**Worked problem: third harmonic and rectified current of warm electrons in n-type Ge**

**Problem**

A homogeneous n-type Ge crystal at T = 77 K carries a microwave field at f = 9.4 GHz and, in parts (c) and (d), also one at 2f = 18.8 GHz. The total field is

E(t) = E₁ cos ωt + E₂ cos(2ωt + φ), ω = 2πf,

with peak amplitudes E₁ = 60 V/cm and E₂ = 30 V/cm inside the crystal. The two fields are parallel.

The electrons are described by a model with these assumed parameters:

- electron density n = 10¹⁴ cm⁻³, constant in time
- low-field mobility μ₀ = 10⁴ cm²/(V s), a scalar
- energy relaxation time τ_E = 15 ps, a constant
- conductivity mass 0.12 mₑ
- mobility law μ(ε) = μ₀ (ε/ε₀)^(−1/2), where ε is the mean electron energy and ε₀ its value at zero field

The electron gas is nondegenerate, with ε₀ = (3/2)k_BT. Current and field are counted positive in the same direction, and e > 0.

(a) Find the warm-electron coefficient β, defined for a constant field by j = σ₀E(1 + βE²) to third order in E.

(b) With E₂ = 0, find the amplitude of the current density at 3ω.

(c) With both fields present and no dc field, find the dc current density at φ = 0. Find also the phase φ at which the dc current is most negative.

(d) The dc circuit is now opened, with both microwave fields unchanged and φ = 0. Find the dc voltage along a length L = 2 mm.

**Solution**

**Momentum relaxation.** The momentum relaxation time is τ_m = μ₀m/e = 0.682 ps. At the highest current frequency needed, 3ωτ_m = 0.121. The solution takes the limit ωτ_m ≪ 1, in which the drift velocity follows the field at once. The current density is then j(t) = neμ(ε(t))E(t).

**(a) Energy balance and β**

Each electron gains energy at the rate eμE² and loses it at the rate (ε − ε₀)/τ_E:

dε/dt = eμ(ε)E² − (ε − ε₀)/τ_E.

To second order in the field, μ in the heating term may be replaced by μ₀. Write ε − ε₀ = eμ₀τ_E y(t). Then

τ_E dy/dt + y = E²(t).

The mobility law gives, to first order in the energy rise, μ = μ₀[1 − (ε − ε₀)/(2ε₀)]. Hence

j(t) = σ₀[1 + βy(t)]E(t), σ₀ = neμ₀, β = −eμ₀τ_E/(2ε₀).

For a constant field y = E², so this β is the coefficient defined in the problem. The numbers are

ε₀ = 9.95 meV,
σ₀ = 16.0 S/m,
β = −7.54 × 10⁻⁶ cm²/V² = −7.54 × 10⁻¹⁰ m²/V².

The periodic solution for y is an average of past values of E² with weight exp(−t′/τ_E)/τ_E, where t′ is the time elapsed. Therefore y cannot exceed (E₁ + E₂)². The relative energy rise (ε − ε₀)/ε₀ in this linearised balance is at most 0.122, which is the parameter of the expansion.

**(b) Third harmonic**

For E₂ = 0 the heating term is

E² = (E₁²/2)(1 + cos 2ωt).

Let a = ωτ_E. The linear equation for y reduces the component at 2ω by the factor 1/√(1 + 4a²) and delays it by the angle δ = arctan 2a:

y = (E₁²/2)[1 + cos(2ωt − δ)/√(1 + 4a²)].

Multiplication by E₁ cos ωt uses

cos(2ωt − δ) cos ωt = ½[cos(3ωt − δ) + cos(ωt − δ)].

The part of the current at 3ω is therefore

j₃(t) = σ₀βE₁³ cos(3ωt − δ)/(4√(1 + 4a²)).

Here a = 0.886, and the amplitude is

|j₃| = σ₀|β|E₁³/(4√(1 + 4a²)) = 320 A/m².

Relative to the linear current amplitude σ₀E₁ = 9.61 × 10⁴ A/m², this is 0.333 %.

**(c) Harmonic mixing**

With both fields present, E² contains components at 0, ω, 2ω, 3ω and 4ω. A dc current arises when a component of y multiplies a field component of the same frequency. Since E has components at ω and 2ω, two parts of E² are needed:

at ω: E₁E₂ cos(ωt + φ),
at 2ω: (E₁²/2) cos 2ωt.

The corresponding parts of y are

y_ω = E₁E₂[cos(ωt + φ) + a sin(ωt + φ)]/(1 + a²),
y_2ω = (E₁²/2)[cos 2ωt + 2a sin 2ωt]/(1 + 4a²).

The time averages of their products with the field are

⟨y_ω E₁ cos ωt⟩ = E₁²E₂(cos φ + a sin φ)/[2(1 + a²)],
⟨y_2ω E₂ cos(2ωt + φ)⟩ = E₁²E₂(cos φ − 2a sin φ)/[4(1 + 4a²)].

The linear current σ₀E has zero average, so

j_dc = σ₀βE₁²E₂ G(φ),
G(φ) = (cos φ + a sin φ)/[2(1 + a²)] + (cos φ − 2a sin φ)/[4(1 + 4a²)].

At φ = 0 the factor is G = 0.341, and

j_dc = −444 A/m².

The negative sign comes from β < 0.

To find the best phase, write G as a real part:

G = Re{e^(iφ)[1/(2(1 + ia)) + 1/(4(1 − 2ia))]}
= Re{e^(iφ) · 3(1 − ia)/[4(1 + ia)(1 − 2ia)]}.

The factors 1 − ia and 1 + ia have equal moduli. Their phases, together with that of 1 − 2ia, give

G(φ) = 3 cos(φ − φ_m)/(4√(1 + 4a²)), φ_m = 2 arctan a − arctan 2a.

Since β < 0, the dc current is most negative at φ = φ_m:

φ_m = 22.5°,
j_dc(φ_m) = −481 A/m².

The angle φ_m depends on the field frequency and τ_E through a, and not on the amplitudes. For a → 0 it tends to zero and G tends to (3/4) cos φ.

The dc current density j_dc is plotted against the phase φ at f = 9.4 GHz and in the low-frequency limit a → 0, both with E₁ = 60 V/cm, E₂ = 30 V/cm and τ_E = 15 ps. Compared with the limit, the curve at 9.4 GHz has a smaller amplitude, and its minimum is shifted from φ = 0 to φ_m = 22.5°.

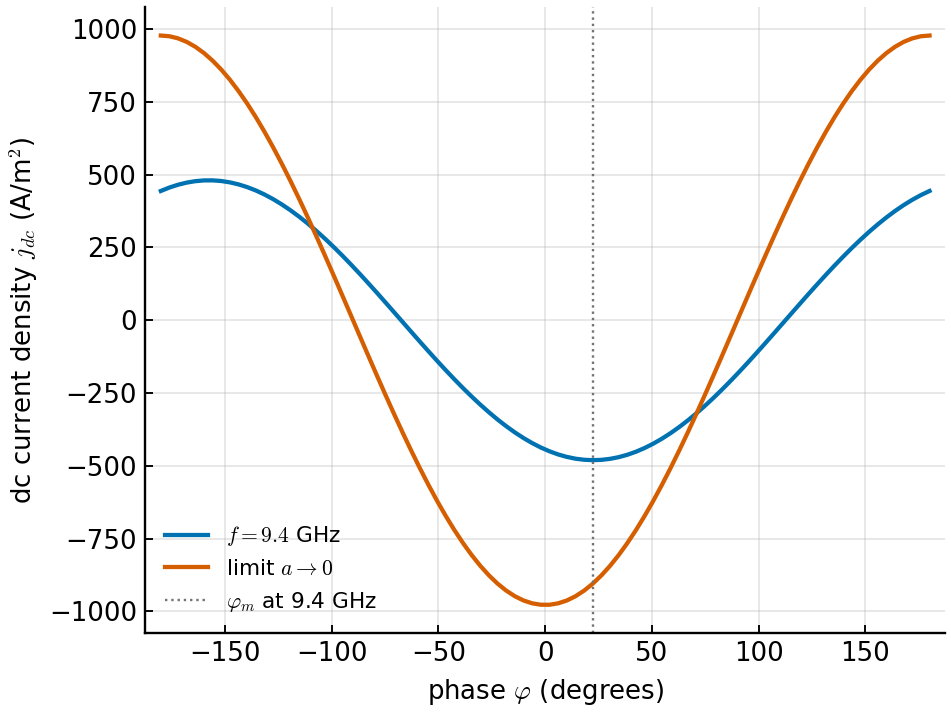

The magnitude at φ_m also satisfies |j_dc(φ_m)|/|j₃| = 3E₂/E₁, where j₃ is the third harmonic of part (b). The relaxation factor 1/√(1 + 4a²) cancels. For the present amplitudes the ratio is 1.50, in agreement with the two current densities found above.

**(d) Open dc circuit**

With the circuit open, a dc field E₀ builds up until the average current vanishes. Because j_dc is of third order in the microwave amplitudes, so is E₀. Its effect on the heating changes the current in fifth order and is dropped here. The condition is

σ₀E₀ + j_dc = 0, or E₀ = −βE₁²E₂G(0).

This gives

E₀ = 0.277 V/cm,
E₀L = 55.4 mV.

The field E₀ is positive and drives a current that cancels the negative rectified current.

**Results**

| Quantity | Value |
|---|---|
| β | −7.54 × 10⁻⁶ cm²/V² |
| Amplitude of j at 3ω, E₂ = 0 | 320 A/m² |
| j_dc at φ = 0 | −444 A/m² |
| Phase φ_m | 22.5° |
| Open-circuit voltage at φ = 0 | 55.4 mV |

These values belong to the model with the assumed parameters listed in the problem.